\section*{Coordination sequences and topological density of periodic nets}

\subsection*{Definitions and results}

A net is taken to be a connected graph of sites and bonds that is invariant under a three-dimensional lattice, with $s$ sites and finitely many bonds per primitive cell. The number of sites per volume is $\rho$. The graph distance $g(\mathbf r)$ is the least number of bonds on a walk from a chosen origin site to the site at $\mathbf r$. The coordination sequence $S_n$ counts the sites with $g=n$. The cumulative count $C_n$ and the topological density $D$ are
\begin{equation}
C_n=1+\sum_{i=1}^{n}S_i,\qquad D=\lim_{n\to\infty}\frac{C_n}{n^3}.
\end{equation}

Identifying sites and bonds that differ by a lattice translation gives the finite quotient graph. A directed cycle of $\ell$ bonds in it, loops included, corresponds to a walk in the net that advances by a lattice vector $\mathbf t$. Its cycle vector is $\mathbf t/\ell$. The convex hull of all cycle vectors is the polytope $P$.

\textbf{Growth law.} For every such net
\begin{equation}
C_n=\rho\,\mathrm{vol}(P)\,n^3+O(n^2).
\label{eq:growth}
\end{equation}
If $S_n$ is a quadratic quasi-polynomial, that is, a quadratic with coefficients periodic in $n$, and $A$ is its leading coefficient averaged over a period, then
\begin{equation}
D=\frac{A}{3}=\rho\,\mathrm{vol}(P).
\label{eq:density}
\end{equation}

\textbf{Five nets.} With bonds between nearest neighbours, the following formulas hold for $n\ge1$. Here $a$ is the cubic cell edge. For ideal hexagonal close packing (hcp), $a$ is the spacing within a layer and $h$ the spacing between layers.

\begin{center}
\begin{tabular}{llllll}
net & $S_n$ & $P$ & $\mathrm{vol}(P)$ & $\rho$ & $D$\\
\hline
diamond & $\lfloor 5n^2/2\rfloor+2$ & cuboctahedron & $5a^3/48$ & $8/a^3$ & $5/6$\\
sc & $4n^2+2$ & octahedron & $4a^3/3$ & $1/a^3$ & $4/3$\\
bcc & $6n^2+2$ & cube & $a^3$ & $2/a^3$ & $2$\\
fcc & $10n^2+2$ & cuboctahedron & $5a^3/6$ & $4/a^3$ & $10/3$\\
hcp & $\lfloor 21n^2/2\rfloor+2$ & two hexagonal frusta & $7\sqrt3\,a^2h/4$ & $2/(\sqrt3\,a^2h)$ & $7/2$
\end{tabular}
\end{center}

\subsection*{The two-site model: the diamond net of silicon}

A connected quotient graph with $s$ sites and $e$ bonds has $e-s+1$ independent cycles, and three are needed to generate the lattice. A two-site net therefore needs at least four bonds per cell. The diamond net has this minimum, with four bonds leading from the first site to the second:
\begin{equation}
\mathbf b_1=\tfrac a4(1,1,1),\quad
\mathbf b_2=\tfrac a4(1,-1,-1),\quad
\mathbf b_3=\tfrac a4(-1,1,-1),\quad
\mathbf b_4=\tfrac a4(-1,-1,1).
\end{equation}
Write a site as $\mathbf r=\sum_i k_i\mathbf b_i$ with integers $k_i$, where $\sum_i k_i$ is $0$ on the sublattice of the origin and $1$ on the other. The labels are unique: two labels of one point differ by a multiple of $(1,1,1,1)$, which changes the sum by a multiple of four.

A walk from the origin alternately raises one $k_i$ by one and lowers one $k_i$ by one. Let $p$ be the sum of the positive entries and $-q$ the sum of the negative entries. At least $p+q$ steps are needed. This number suffices, because $p-q$ is $0$ or $1$ and the required raisings and lowerings can alternate. Hence
\begin{equation}
g=\sum_{i=1}^4|k_i|=p+q,
\end{equation}
and shell $n$ has $p=\lceil n/2\rceil$, $q=\lfloor n/2\rfloor$.

For $n\ge1$ the number $f$ of positive entries is 1, 2 or 3. Their positions can be chosen in $\binom4f$ ways and their values in $\binom{p-1}{f-1}$ ways. The other $4-f$ entries are nonpositive with sum $-q$, which leaves $\binom{q+3-f}{3-f}$ choices. Thus
\begin{equation}
\begin{aligned}
S_n&=\sum_{f=1}^{3}\binom4f\binom{p-1}{f-1}\binom{q+3-f}{3-f}\\
&=2(q+1)(q+2)+6(p-1)(q+1)+2(p-1)(p-2).
\end{aligned}
\end{equation}
This is $10m^2+2$ for $n=2m$ and $10m^2+10m+4$ for $n=2m+1$. The two cases combine into a quasi-polynomial of period two,
\begin{equation}
S_n=\frac52n^2+\frac{7+(-1)^n}{4}=\left\lfloor\frac{5n^2}{2}\right\rfloor+2.
\label{eq:shell}
\end{equation}
The cumulative count is
\begin{equation}
C_n=\frac56\left(n+\frac12\right)^3+\frac{37}{24}\left(n+\frac12\right)+\frac{(-1)^n}{8},
\label{eq:cum}
\end{equation}
since this expression gives $C_0=1$ and its first difference is \eqref{eq:shell}. The values are:

\begin{center}
\begin{tabular}{rrrrr}
$n$ & $S_n$ & $C_n$ & $\frac56(n+\frac12)^3$ & $C_n/n^3$\\
\hline
1 & 4 & 5 & 2.8 & 5.000\\
2 & 12 & 17 & 13.0 & 2.125\\
3 & 24 & 41 & 35.7 & 1.519\\
4 & 42 & 83 & 75.9 & 1.297\\
10 & 252 & 981 & 964.7 & 0.981\\
100 & 25002 & 846051 & 845895.9 & 0.846
\end{tabular}
\end{center}

By \eqref{eq:cum}, the last column tends to $D=5/6\approx$ 0.833, with an excess $5/(4n)+O(n^{-2})$.

The approach to this limit is plotted from $n=2$ onwards, with the exact $C_n/n^3$ of diamond as points and, as curves, the cubic term of \eqref{eq:cum} divided by $n^3$ and the first-order form $5/6+5/(4n)$. Both curves lie below the exact values and meet them well before these come close to $D$. Because the excess falls only as $1/n$, the ratio is still 5.3\% above $D$ at $n=$ 30.

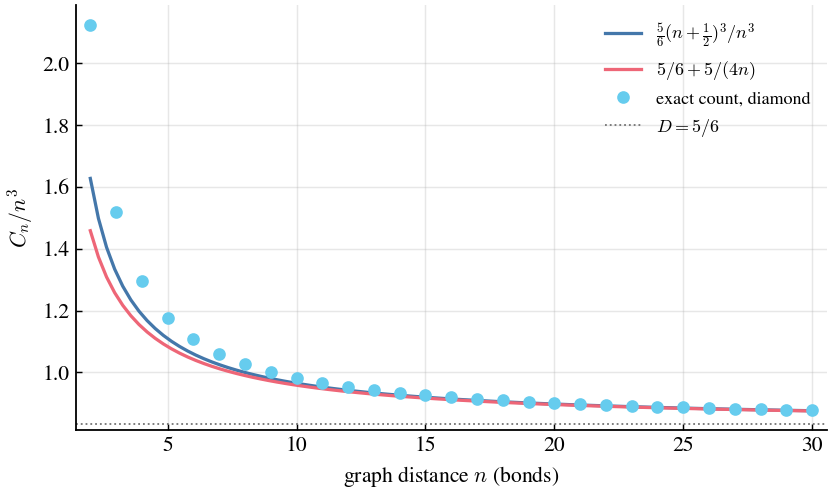

\subsection*{Proof of the growth law}

Reversing a cycle reverses its vector, and the cycles of a connected net generate the whole lattice. So $P$ is centrosymmetric and three-dimensional, and $\|\mathbf r\|=\min\{\lambda\ge0:\mathbf r\in\lambda P\}$ is a norm.

Take a shortest walk to $\mathbf r$ and remove cycles from its image in the quotient graph until a path of at most $s-1$ bonds remains. Each removed cycle has $\|\mathbf t\|\le\ell$, and the remaining path has bounded displacement. The triangle inequality gives $\|\mathbf r\|\le g(\mathbf r)+\text{const}$.

Conversely, $\mathbf r/\|\mathbf r\|$ lies on a face of $P$, and so in a triangle spanned by three cycle vectors:
\begin{equation}
\mathbf r=\sum_{i=1}^3\lambda_i\frac{\mathbf t_i}{\ell_i},\qquad \lambda_i\ge0,\qquad \sum_{i=1}^3\lambda_i=\|\mathbf r\|.
\end{equation}
Visit these cycles in turn by linking paths of at most $s-1$ bonds, and run $\lfloor\lambda_i/\ell_i\rfloor$ times round each. This walk has at most $\|\mathbf r\|+3(s-1)$ bonds and ends within a bounded distance of $\mathbf r$. Up to translation there are finitely many such gaps, and connectedness closes each with a bounded number of bonds. Therefore a constant $K$, independent of $\mathbf r$, exists with
\begin{equation}
\bigl|\,g(\mathbf r)-\|\mathbf r\|\,\bigr|\le K.
\end{equation}

For $n>K$ the sites counted by $C_n$ thus include all those in $(n-K)P$ and lie in $(n+K)P$. The body $\lambda P$ contains $\rho\,\mathrm{vol}(P)\lambda^3+O(\lambda^2)$ sites, because its surface cuts $O(\lambda^2)$ cells. This proves \eqref{eq:growth}. Summing a quasi-polynomial of mean leading coefficient $A$ gives $An^3/3+O(n^2)$, which proves \eqref{eq:density}.

\subsection*{Comparison with the model}

The diamond cycles with nonzero translation leave along one bond and return along another. Their twelve vectors $(\mathbf b_i-\mathbf b_j)/2$ are $\frac a4(\pm1,\pm1,0)$ and its permutations. They span a cuboctahedron, a cube of edge $a/2$ with eight corner tetrahedra removed:
\begin{equation}
\mathrm{vol}(P)=\left(8-\frac86\right)\left(\frac a4\right)^3=\frac{5a^3}{48}.
\end{equation}
With $\rho=8/a^3$, equation \eqref{eq:density} gives $D=5/6$ and $A=5/2$. These are the leading coefficients of the direct counts \eqref{eq:cum} and \eqref{eq:shell}.

\subsection*{The other four nets}

The three cubic lattices have $s=1$, so their cycle vectors are the bond vectors.

\textbf{Simple cubic (sc).} In units of $a$, $g=|x|+|y|+|z|$. Each plane with $|z|<n$ holds $4(n-|z|)$ sites of shell $n$. With the two poles, the sum is $4n^2+2$. The six bonds span an octahedron.

\textbf{Body-centred cubic (bcc).} In units of $a/2$ the sites are integer triples of equal parity. Each step changes every coordinate by $\pm1$, so $g=\max(|x|,|y|,|z|)$ and $S_n=(n+1)^3-(n-1)^3=6n^2+2$. The eight bonds span a cube of edge $a$.

\textbf{Face-centred cubic (fcc).} The bonds are the double steps $\mathbf b_i-\mathbf b_j$ of diamond. Shell $n$ is therefore diamond shell $2n$, with $10n^2+2$ sites, and $P$ is the diamond polytope enlarged by a factor of two.

\textbf{Hexagonal close packing.} Let $T$ be the three lateral offsets from the origin to its neighbours in an adjacent layer. Successive interlayer steps use $T$ and $-T$ alternately. The differences of two offsets are zero and the six in-plane bonds, so a step up and a step down can be replaced by at most one in-plane step. The sites of layer $j$ within $n\ge|j|$ bonds are then the sums of $p=n-\lfloor|j|/2\rfloor$ offsets from $T$ and $q=n-\lceil|j|/2\rceil$ from $-T$. They are labelled by the integer triples with sum $p-q$ and entries from $-q$ to $p$, whose number is
\begin{equation}
H(p,q)=\binom{p+2q+2}{2}-3\binom{q+1}{2}.
\end{equation}
A layer with $|j|<n$ contributes $H(p,q)-H(p-1,q-1)=3(2n-|j|)$ sites to shell $n$, and these contributions sum to $9n^2-3n$. Adding the layers $j=\pm n$ gives
\begin{equation}
S_n=9n^2-3n+2H\bigl(\lceil n/2\rceil,\lfloor n/2\rfloor\bigr)=\left\lfloor\frac{21n^2}{2}\right\rfloor+2.
\end{equation}
The in-plane loops span a hexagon of circumradius $a$. The vectors of the cycles with one step up and one step down are halves of in-plane bonds or zero, so they lie inside this hexagon. The two-step cycles that go up twice or down twice span parallel hexagons of circumradius $a/2$ at heights $\pm h$. The two frusta between the three hexagons have total volume $7\sqrt3\,a^2h/4$, so $D=7/2$, in agreement with $A=21/2$. The two close packings both have twelve neighbours, but their second shells hold 42 (fcc) and 44 (hcp) sites, and $D_{\mathrm{hcp}}/D_{\mathrm{fcc}}=$ 1.05.

\subsection*{What the polytope leaves open}

The polytope and the site density fix $D$, but they do not fix the individual shell counts. A simple cubic lattice with bonds of lengths $a$ and $2a$ along the axes has $S_1=12$, and its $P$ is the octahedron with vertices at distance $2a$. The twelve face diagonals of length $\sqrt2\,a$ end at the midpoints of the edges of this octahedron. Adding them as bonds gives $S_1=24$ and leaves $P$, $\rho$ and $D$ unchanged.